FAILURE OF THE LUTTINGER COUNT IN THE HUBBARD ATOM
A self-study guide

The Luttinger count reads a particle number from the sign of the Green's function at zero frequency. For one orbital with a repulsion U it gives 2 or 0, while the orbital holds one electron. This guide derives both numbers and the integral that separates them. At each "Predict", cover the lines below and write down your answer first.

1. MODEL AND CONVENTIONS

One orbital of energy ε can hold an electron of each spin σ = ↑, ↓. Two electrons in it repel each other with energy U > 0. The chemical potential μ is measured from ε, and ħ = 1. The grand-canonical Hamiltonian is then

K = −μ (n↑ + n↓) + U n↑ n↓.

Its eigenvalues are

empty: 0
one electron, spin ↑ or ↓: −μ
two electrons: U − 2μ.

We take 0 < μ < U and μ ≠ U/2. The temperature T goes to zero at fixed μ, with no magnetic field, so both spin states have equal weight.

Predict: which charge state survives as T → 0?

The singly occupied level lies below the empty one because −μ < 0. It lies below the doubly occupied one because −μ < U − 2μ is the same as μ < U. One electron therefore remains, with ⟨n↑⟩ = ⟨n↓⟩ = 1/2.

The same follows from the partition function. With β = 1/(k_B T),

Z = 1 + 2 e^(βμ) + e^(β(2μ−U)),
n = (1/β) ∂ ln Z/∂μ = 1 + [e^(β(2μ−U)) − 1]/Z.

Z contains 2 e^(βμ), which for 0 < μ < U grows faster than both terms in the bracket. Hence n → 1. The formula also shows why μ is held fixed: demanding n = 1 at T > 0 would force μ = U/2, the point we have excluded.

2. THE GREEN'S FUNCTION

Write c for c_σ and m for the number operator of the opposite spin. For 0 < τ < β define

G(τ) = −⟨c(τ) c†⟩, c(τ) = e^(Kτ) c e^(−Kτ),
G(iω) = ∫₀^β dτ e^(iωτ) G(τ),

with fermionic frequencies ω = (2k+1)π/β, k an integer. For any operator X that removes one electron, let G_X be the same expression with c(τ) replaced by X(τ). Integrate by parts, using e^(iωβ) = −1 and the cyclic property of the trace, which gives ⟨X(β) c†⟩ = ⟨c† X⟩. The result is

iω G_X = ⟨X c† + c† X⟩ + G_[X,K].

Predict: which operators X make the commutator [X,K] proportional to X, so that this equation closes?

The commutator of c itself is

[c, K] = −μ c + U m c.

It depends on whether the other spin is present. So split c = X₀ + X₁, with X₀ = (1−m)c and X₁ = m c. Since m² = m and m commutes with both c and K,

[X₀, K] = −μ X₀,
[X₁, K] = (U − μ) X₁.

The anticommutators with c† are 1 − m and m, whose averages both tend to 1/2. Solving the two equations and adding gives

G(iω) = (1/2)/(iω + μ) + (1/2)/(iω + μ − U).

Replacing iω by w continues this to other frequencies, with w measured from the chemical potential. The pole at w = −μ belongs to removal of the electron, and the pole at w = U − μ to addition of a second one.

Put z = w + μ and combine the fractions:

G = (z − U/2) / [z (z − U)].

Between its two poles G has a zero, at z = U/2.

3. THE SELF-ENERGY

Without repulsion the Green's function is 1/z. Dyson's equation therefore defines Σ = z − 1/G.

Predict: what does Σ do where G vanishes?

Insert G:

Σ = z − z(z − U)/(z − U/2)
  = (U/2) z/(z − U/2)
  = U/2 + (U²/4)/(z − U/2).

The constant U/2 is the Hartree energy U⟨m⟩. The second term is a pole of weight U²/4 at z = U/2, which is the zero of G.

4. SPLITTING THE PARTICLE NUMBER

The occupation of one spin is ⟨c†c⟩ = G(τ → 0⁻). As T → 0 the spacing 2πk_B T of the frequencies shrinks to zero, and the frequency sum becomes an integral:

n = 2 ∫ dω/(2π) e^(iω0⁺) G(iω).

The integral runs over all real ω, and the factor 2 counts the spins. The poles stay off the integration line because μ differs from 0, U/2 and U.

Let ∂ denote the derivative with respect to iω. From 1/G = iω + μ − Σ we have ∂(1/G) = 1 − ∂Σ. Multiply by G and rearrange:

G = −(∂G)/G + G ∂Σ.

The particle number thus splits into n = C + L, where

C = 2 ∫ dω/(2π) e^(iω0⁺) [−(∂G)/G],
L = 2 ∫ dω/(2π) G ∂Σ.

C is the Luttinger count and L the Luttinger integral. The statement n = C requires L = 0. We now compute C and L separately.

5. THE COUNT

One elementary integral is needed, for real x ≠ 0:

∫ dω/(2π) e^(iω0⁺)/(iω + x) = θ(x).

Here θ is 1 for positive and 0 for negative argument. To prove it, close the contour in the upper half of the ω plane, where the exponential decays. The pole is at ω = ix. It lies inside for x > 0 and contributes 1; for x < 0 it lies outside.

Predict: a zero of G enters −(∂G)/G with which sign?

Take the logarithmic derivative of the factored G:

−(∂G)/G = 1/z + 1/(z − U) − 1/(z − U/2).

Poles of G count with a plus sign and the zero with a minus sign. With z = iω + μ, the elementary integral gives

C = 2 [θ(μ) + θ(μ − U) − θ(μ − U/2)].

For 0 < μ < U the first step function is 1 and the second is 0. Hence

C = 2 [1 − θ(μ − U/2)] = 2 θ(U/2 − μ).

Compare this with the Green's function at w = 0:

G(0) = (U/2 − μ) / [μ (U − μ)].

The denominator is positive, so G(0) has the sign of U/2 − μ. Therefore

C = 2 θ(G(0)),

which is 2 for 0 < μ < U/2 and 0 for U/2 < μ < U. Neither value is the particle number n = 1.

6. THE LUTTINGER INTEGRAL

Predict: from n = C + L, what must L be on each side of U/2?

The difference is −1 below U/2 and +1 above. A direct integration must reproduce it. Differentiate the self-energy:

∂Σ = −(U²/4)/(z − U/2)².

One factor z − U/2 cancels against the zero of G:

G ∂Σ = −(U²/4) / [z (z − U/2)(z − U)].

This falls off as |ω|⁻³, so the integral converges without the factor e^(iω0⁺). In partial fractions,

G ∂Σ = −(1/2)/z + 1/(z − U/2) − (1/2)/(z − U).

Integrate each term between symmetric limits −W and W and let W → ∞. Since

1/(iω + x) = (x − iω)/(ω² + x²),

the odd part drops out and the even part gives (1/2) sgn(x). The three terms contribute to L, including the factor 2 for spin,

from z = 0: −(1/2) sgn(μ) = −1/2
from z = U/2: sgn(μ − U/2)
from z = U: −(1/2) sgn(μ − U) = +1/2.

The first and third cancel for 0 < μ < U. What remains is the term at the pole of Σ:

L = sgn(μ − U/2).

The sum is n = 2θ(U/2 − μ) + sgn(μ − U/2) = 1 on both sides, as required.

The role of the self-energy pole can be read off in a second way. When μ passes U/2, the pole at w = U/2 − μ crosses zero frequency. The other two contributions do not change. L then jumps from −1 to +1, and C jumps from 2 to 0, while n stays at 1.

The particle number n and its two parts, C and L, are plotted against μ/U for 0 < μ < U in the limit T → 0. The steps of C and L at μ = U/2 are equal in size and opposite in direction, so their sum stays level. On neither side of the step does C meet the line n = 1.

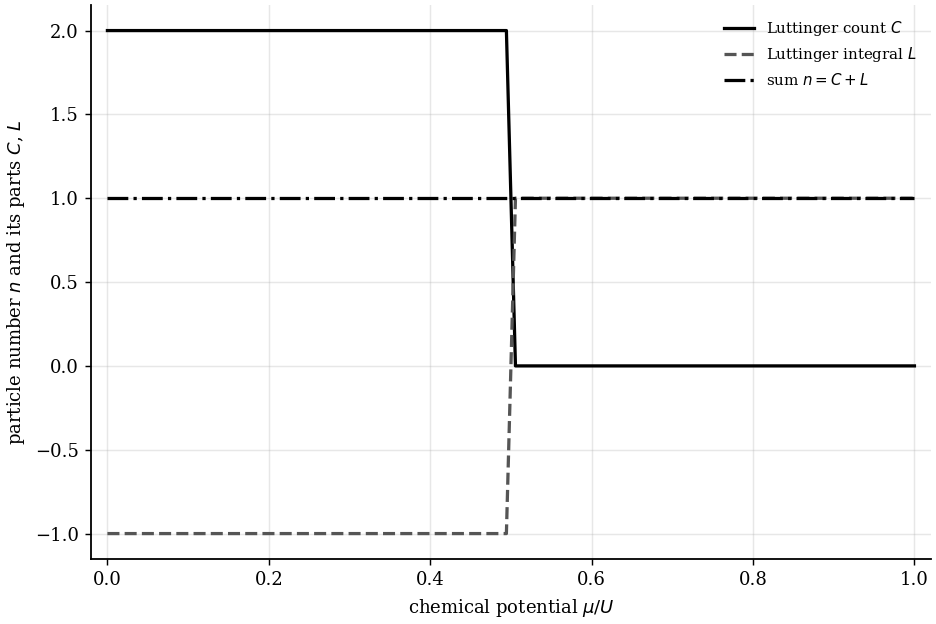

7. WHAT THIS SAYS ABOUT THE VARIATIONAL FUNCTIONAL

The usual argument for L = 0 starts from a functional Φ[G] with two properties.

(a) Its first variation yields the self-energy:
δΦ = 2 ∫ dω/(2π) Σ(iω) δG(iω),
for equal variations of both spins.

(b) Its value is unchanged when every fermion frequency is shifted: G(iω) → G(iω + is), with s real.

Predict: what do (a) and (b) together imply for the integral of Σ ∂G?

Under a small shift, δG = is ∂G. Property (a) gives

dΦ/ds = 2i ∫ dω/(2π) Σ ∂G at s = 0,

and property (b) sets this to zero. Now integrate by parts. The boundary term contains the product GΣ, which vanishes at ω → ±∞ because G falls off as 1/ω and Σ tends to U/2. Hence

2 ∫ dω/(2π) Σ ∂G = −2 ∫ dω/(2π) G ∂Σ = −L.

Properties (a) and (b) would therefore force L = 0. For the atom we found L = ±1, so (a) would give

dΦ/ds = −i sgn(μ − U/2) ≠ 0,

in conflict with (b). It follows that no functional can have both properties at the atom's G, with Σ the self-energy of Section 3. The integration by parts is sound here, since G and Σ are smooth along the imaginary axis for μ ≠ U/2. The contradiction lies in assuming (a) and (b) together.

8. NUMERICAL ILLUSTRATION: A HYDROGEN 1s ORBITAL

Model the 1s shell of a hydrogen atom by the single orbital of Section 1. The energies of H⁺, H and H⁻, before subtracting the chemical potential term, are 0, ε and 2ε + U. The ionisation energy is I = 0 − ε = −ε. The electron affinity is A = ε − (2ε + U) = −ε − U. Their difference is I − A = U, which is given here as 12.8 eV.

The self-energy pole then lies 6.40 eV above the 1s level. Choose two assumed chemical potentials, one on each side of it: μ = 4 eV and μ = 9 eV, both measured from the 1s level. Both lie between 0 and U, so n = 1 in each case as T → 0.

Predict: for which of the two is G(0) negative?

Use G(0) = (U/2 − μ)/[μ(U − μ)] for the sign, C = 2θ(G(0)) for the count, and a numerical frequency integration of G ∂Σ for L.

Case 1, μ = 4 eV
  pole of Σ at w = 2.40 eV
  G(0) = 0.0682 eV⁻¹
  count C = 2.000
  Luttinger integral L = -1.000
  sum C + L = 1.000

Case 2, μ = 9 eV
  pole of Σ at w = −2.60 eV
  G(0) = −0.0760 eV⁻¹
  count C = 0
  Luttinger integral L = 1.000
  sum C + L = 1.000

G(0) is negative in the second case, where μ lies above the self-energy pole. The count assigns the model atom two electrons in the first case and none in the second. In both cases the Luttinger integral supplies the difference and restores the one electron of neutral hydrogen.